# Pauli-violating polarisation in the Kitaura–Morokuma scheme: Li⁺H⁻

The polarisation term of the Kitaura–Morokuma (KM) decomposition is computed under one assumption: the wavefunction need not be antisymmetric under exchange of electrons between the two fragments. Dropping the assumption adds a correction that begins at second order in their overlap. In the Li⁺H⁻ model of this page the correction dies away with distance in a small basis, but becomes comparable with the term itself once the H⁻ basis reaches the Li⁺ core.

## Conventions

Formulas are in atomic units. We use nonrelativistic restricted Hartree–Fock theory with real orbitals and nuclei fixed at a distance $R$. Fragment A is Li⁺, with a doubly occupied normalised orbital $a$. Fragment B is H⁻, with a doubly occupied normalised orbital $b$. Each orbital is expanded in the basis of its own fragment.

The isolated ions have energies $E_A$ and $E_B$, and $b_0$ is the orbital of isolated H⁻. We hold $a$ at the orbital of isolated Li⁺, so polarisation means that of H⁻. The integrals are

$$h=-\tfrac12\nabla^2-\frac{3}{r_\mathrm{Li}}-\frac{1}{r_\mathrm{H}},\qquad (ij|kl)=\iint\frac{i(1)j(1)\,k(2)l(2)}{r_{12}}\,d^3r_1\,d^3r_2,$$

with $h_{ij}=\langle i|h|j\rangle$, $J_{ij}=(ii|jj)$, $K=(ab|ab)$ and $S=\langle a|b\rangle$. A product of an A function and a B function of the same electron, such as $a(1)b(1)$, is called an overlap density.

## The KM terms

Write the dimer matrix $\mathbf F-\varepsilon\mathbf S$, with $\mathbf F$ the Fock matrix and $\mathbf S$ the overlap matrix, in the occupied and virtual orbitals of the isolated fragments. The terms are defined by setting blocks of it to zero.

- **ES (electrostatic):** keep the diagonal blocks and discard all integrals that contain an overlap density. This gives the Coulomb energy of the unrelaxed ions.
- **PL (polarisation):** add the occupied–virtual blocks within each fragment, still without overlap densities. PL is the further energy change, for which we take the lowest self-consistent solution.
- **EX (exchange):** restore the overlap densities and join the occupied orbitals of A and B. EX is the energy change on antisymmetrising the unrelaxed ions.
- **CT (charge transfer):** the energy change when the blocks joining occupied orbitals of one fragment to virtual orbitals of the other are added to the diagonal blocks, with overlap densities kept.
- **MIX:** the interaction energy minus these four terms.

## Where the assumption enters

Without overlap densities, the energy is that of a Hartree product of the two fragment determinants:

$$E_\mathrm{prod}[b]=2h_{aa}+2h_{bb}+J_{aa}+J_{bb}+4J_{ab}+\frac3R. \tag{1}$$

If $b_P$ minimises it within the basis of B, then

$$\mathrm{ES}=E_\mathrm{prod}[b_0]-E_A-E_B,\qquad \mathrm{PL}=E_\mathrm{prod}[b_P]-E_\mathrm{prod}[b_0].$$

The assumption enters in this minimisation. Varying (1) gives $(h+\hat J_b+2\hat J_a)\,b=\varepsilon b$, projected on the basis of B, where $\hat J_i$ is the Coulomb potential of the density $i^2$. Li⁺ appears here as a local potential. There is no exchange operator for $a$, and nothing keeps $b$ orthogonal to $a$.

Now let $R$ grow while each fragment keeps a fixed finite basis on its own nucleus. The overlap densities vanish, and the blocks between A and B vanish with them. For the dimer solution that connects to the separated ions, EX, CT and MIX therefore decay with the overlap. ES tends to the multipole series, which for two spherical ions is $-1/R$.

With $z$ pointing from H to Li, an H⁻ electron has the potential energy $-1/R-\mathcal F z+\dots$ in the field $\mathcal F=1/R^2$ of Li⁺. Second-order perturbation theory gives

$$\mathrm{PL}\to-\tfrac12\alpha_B\mathcal F^2=-\frac{\alpha_B}{2R^4}, \tag{2}$$

where $\alpha_B$ is the polarisability of H⁻ in its basis.

## The first correction

Replace the product by the four-electron determinant. Adding a multiple of $a$ to $b$ leaves the normalised determinant unchanged, so we may use

$$b_\perp=\frac{b-Sa}{\sqrt{1-S^2}}.$$

For the orthonormal pair $a,b_\perp$ the Slater–Condon rules give

$$E_\mathrm{det}[b]=E_\mathrm{prod}[b_\perp]-2(ab_\perp|ab_\perp). \tag{3}$$

Define the Pauli energy $X[b]=E_\mathrm{det}[b]-E_\mathrm{prod}[b]$, so that $\mathrm{EX}=X[b_0]$. Count $S$ and each overlap density as first order. Through second order,

$$\begin{aligned}
\langle b_\perp|h|b_\perp\rangle&=h_{bb}-2Sh_{ab}+S^2(h_{aa}+h_{bb}),\\
(b_\perp b_\perp|b_\perp b_\perp)&=J_{bb}-4S(ab|bb)+2S^2(J_{ab}+J_{bb}),\\
(aa|b_\perp b_\perp)&=J_{ab}-2S(aa|ab)+S^2(J_{aa}+J_{ab}),\\
(ab_\perp|ab_\perp)&=K-2S(aa|ab)+S^2J_{aa}.
\end{aligned}$$

These four lines enter (3) with the weights 2, 1, 4 and −2. Subtracting (1) leaves

$$X^{(2)}=-2K-4S\,[h_{ab}+(aa|ab)+(ab|bb)]+2S^2\,[h_{aa}+h_{bb}+J_{aa}+J_{bb}+3J_{ab}]. \tag{4}$$

To find the effect on polarisation, switch the Pauli energy on with a parameter $\lambda$:

$$E_\lambda=E_\mathrm{prod}+\lambda X,\qquad \mathrm{PL}(\lambda)=\min_b E_\lambda[b]-E_\lambda[b_0].$$

At $\lambda=0$ this is the KM term. At $\lambda=1$ it is the relaxation energy of the determinant, which we call $\mathrm{PL_{det}}$. Because $E_\mathrm{prod}$ is stationary at $b_P$, the shift of a nondegenerate minimum does not contribute at first order in $\lambda$. Hence $\mathrm{PL}(\lambda)=\mathrm{PL}+\lambda\,\mathrm{XP}+O(\lambda^2)$, with the exchange–polarisation energy

$$\mathrm{XP}=X[b_P]-X[b_0]. \tag{5}$$

This is the first correction: the change in Pauli energy caused by the relaxation that the product allowed. Using (4) in (5) gives its leading order in the overlap, $\mathrm{XP}^{(2)}$. Since $b_P$ is an allowed trial orbital for the determinant,

$$\mathrm{PL}+\mathrm{XP}=E_\mathrm{det}[b_P]-E_\mathrm{det}[b_0]\ \ge\ \mathrm{PL_{det}}. \tag{6}$$

## Collapse into the Li⁺ core

Suppose the basis of B has grown until it spans $a$. Take $a$ and $b_0$ spherical, and $R$ so large that their clouds do not overlap. The trial orbital

$$b_x=\sqrt{1-x}\;b_0+\sqrt x\;a$$

moves a fraction $x$ of the H⁻ pair into the filled core, and it has $S^2=x$ however large $R$ is. Let $h_A,h_B$ be the one-electron energies and $J_A,J_B$ the pair repulsions of the isolated ions, so that $E_A=2h_A+J_A$ and $E_B=2h_B+J_B$. Equation (1) becomes

$$E_\mathrm{prod}[b_x]=E_A+2x(h_A+2J_A)+x^2J_A+2(1-x)h_B+(1-x)^2J_B+\frac{2x(1-x)-1}{R}.$$

Define $\Delta=(h_B+J_B)-(h_A+2J_A)$. It is the H⁻ orbital energy minus the energy of an extra electron placed in $a$ without regard to antisymmetry. Then

$$E_\mathrm{prod}[b_x]-E_\mathrm{prod}[b_0]=-2x\left(\Delta-\frac1R\right)+x^2\left(J_A+J_B-\frac2R\right). \tag{7}$$

If $0<\Delta-1/R<J_A+J_B-2/R$, the minimum lies between $x=0$ and $x=1$, and

$$\mathrm{PL}\le-\frac{(\Delta-1/R)^2}{J_A+J_B-2/R}. \tag{8}$$

For complete bases the sign of $\Delta$ follows from two variational bounds. In a two-electron ion of nuclear charge $Z$, the one-electron energy is at least the hydrogenic value $-Z^2/2$. The Hartree–Fock energy is at most $-(Z-5/16)^2$, the value for the best single exponential. Each pair repulsion is therefore at most $Z^2-(Z-5/16)^2$, and

$$h_A+2J_A=2E_A-3h_A\le\tfrac{27}{2}-2\left(3-\tfrac5{16}\right)^2,\qquad h_B+J_B\ge-\tfrac12.$$

So $\Delta$ is at least 0.445 hartree and $J_A+J_B$ is at most 2.30 hartree. Inserting these bounds in (7) and choosing $x$ = 0.193 shows that, with complete bases, PL stays at or below −2.34 eV as $R\to\infty$. Equation (2) tends to zero, so the limits of large distance and complete basis do not commute.

The determinant has no such minimum. For every $x<1$, $b_x$ gives $b_\perp=b_0$, so $E_\mathrm{det}$ is constant along the path and the change in $X$ cancels (7) term by term. The driving term is already removed by (4). For $R\to\infty$ and small $x$, its three parts are $-2xJ_A$, $-4x(h_A+J_A)$ and $2x(h_A+h_B+J_A+J_B)$, which add up to $+2x\Delta$.

In a complete basis $b_\perp$ runs over all orbitals orthogonal to $a$, including those on Li. The quantity $\mathrm{PL_{det}}$ then contains charge transfer as well as polarisation.

## A model in three growing basis sets

We assume a model in which each isolated ion starts from one normalised Gaussian proportional to $e^{-\zeta r^2}$. All numbers from here on belong to this model. The energy of such an ion and its optimal exponent are

$$E(\zeta)=3\zeta-(4\sqrt2\,Z-2)\sqrt{\zeta/\pi},\qquad \zeta=\frac{(2\sqrt2\,Z-1)^2}{9\pi}.$$

This gives $\zeta_A$ = 1.98 for the Li⁺ function $a$ and $\zeta_B$ = 0.118 for the H⁻ function $s$, both in bohr⁻². Li⁺ keeps its single function, while the H⁻ basis grows:

- **Set 1** is $\{s\}$.
- **Set 2** adds $p=2\sqrt{\zeta_B}\,z\,s$, centred on H.
- **Set 3** adds a copy of $a$, centred on Li. A complete basis on H would span this function.

We write $b\propto s\cos\theta+p\sin\theta+u\,a$ and minimise over the parameters that each set allows. Each product of two basis functions is a combination of a Gaussian charge cloud and its derivatives with respect to the centre. Two unit clouds with exponents $q$ and $q'$ at distance $d$ have the Coulomb energy $\operatorname{erf}(\sqrt m\,d)/d$, where $m=qq'/(q+q')$. A nucleus is the limit $q'\to\infty$.

In sets 1 and 2, $b_0=s$. For small $\theta$, the H⁻ energy in the field changes by $k\theta^2-2\mathcal F\theta/\sqrt{\zeta_B}$, with

$$k=2\zeta_B+\tfrac43\sqrt{2\zeta_B/\pi}+\tfrac23\sqrt{\zeta_B/\pi}.$$

Minimising over $\theta$ gives $\alpha_B=2/(k\zeta_B)$, which is 23.1 bohr³.

## Size of the correction

### Set 2: dependence on distance

Energies are in eV.

| $R$ (bohr) | ES | EX | PL | $-\alpha_B/2R^4$ | $\mathrm{XP}^{(2)}$ | XP | $\mathrm{PL_{det}}$ |
|---|---|---|---|---|---|---|---|
| 3 | −8.58 | 2.31 | −2.79 | −3.88 | 3.46 | 3.66 | −0.414 |
| 4 | −6.77 | 0.520 | −1.28 | −1.23 | 0.813 | 0.823 | −0.622 |
| 6 | −4.54 | 0.00728 | −0.254 | −0.243 | 0.00745 | 0.00745 | −0.247 |
| 8 | −3.40 | 1.75 × 10⁻⁵ | −0.0783 | −0.0768 | 1.28 × 10⁻⁵ | 1.28 × 10⁻⁵ | −0.0783 |

The correction is repulsive at all four distances, and the second-order formula (4) reproduces it to within a tenth. XP amounts to 0.016 % of the magnitude of PL at 8 bohr, 2.9 % at 6 bohr and 64 % at 4 bohr.

At 3 bohr the first order in $\lambda$ overshoots: PL + XP is positive, while $\mathrm{PL_{det}}$ is negative, in keeping with (6). Minimising the determinant energy there removes 85 % of the KM polarisation energy.

### Dependence on the basis

In set 3 we reoptimise $b_0$, which lowers the energy of isolated H⁻ by 0.36 meV when the added function is 4 bohr away. The overlap $S$ is that of $a$ with $b_P$, and energies are again in eV.

| $R$ (bohr) | Set | $S$ | PL | XP | PL + XP | $\mathrm{PL_{det}}$ |
|---|---|---|---|---|---|---|
| 4 | 1 | 0.0525 | 0 | 0 | 0 | 0 |
| 4 | 2 | 0.0866 | −1.28 | 0.823 | −0.461 | −0.622 |
| 4 | 3 | 0.589 | −9.37 | 10.3 | 0.887 | −0.622 |
| 8 | 1 | 2.48 × 10⁻⁴ | 0 | 0 | 0 | 0 |
| 8 | 2 | 3.29 × 10⁻⁴ | −0.0783 | 1.28 × 10⁻⁵ | −0.0783 | −0.0783 |
| 8 | 3 | 0.527 | −3.72 | 3.65 | −0.0765 | −0.0783 |

The core function multiplies PL by 7.3 at 4 bohr and by 48 at 8 bohr. The model has $\Delta$ = 0.606 hartree and $J_A+J_B$ = 1.98 hartree. With these values the right side of (8) is −3.65 eV at 8 bohr and tends to −5.06 eV at infinite distance.

In set 3 the overlap of the collapsed orbital is large at both distances, so XP is evaluated with the full $X$ from (3). It cancels PL to within a fifth. From set 2 to set 3, $\mathrm{PL_{det}}$ changes by less than one part in a hundred. That change comes from the shift of $b_0$, because the parameter $u$ drops out of the determinant.

Does separating the ions make the correction negligible? The plot shows the tabulated −PL and XP on a logarithmic scale, together with the magnitudes of the right sides of (2) and (8), both derived for large $R$. In set 2, PL approaches (2) and XP falls far below it, whereas in set 3 both are still close to the collapse curve at 8 bohr, and that curve tends to 5.06 eV instead of zero.

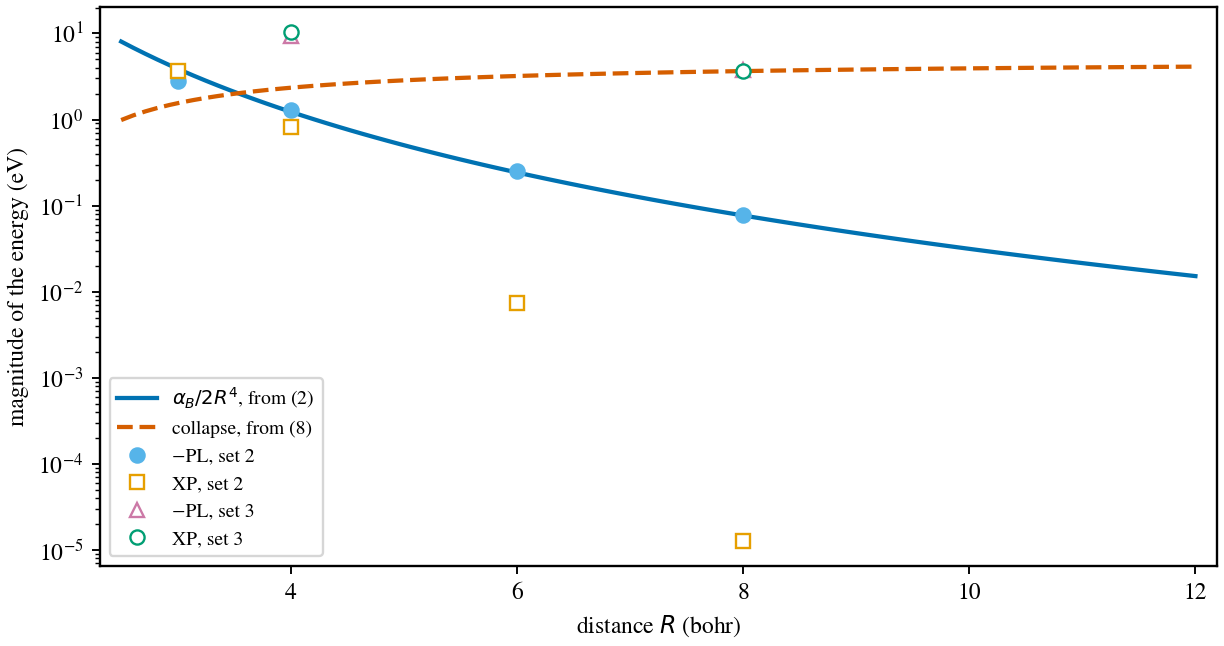

Sets 2 and 3 span the same dimer space and so give the same dimer energy $E_\mathrm{dimer}$. The definitions of the terms imply

$$\mathrm{CT}+\mathrm{MIX}=E_\mathrm{dimer}-E_\mathrm{det}[b_0]-\mathrm{PL}.$$

At 4 bohr, adding the core function therefore lowers PL by 8.09 eV and raises CT + MIX by 8.09 eV, while the dimer wavefunction stays the same.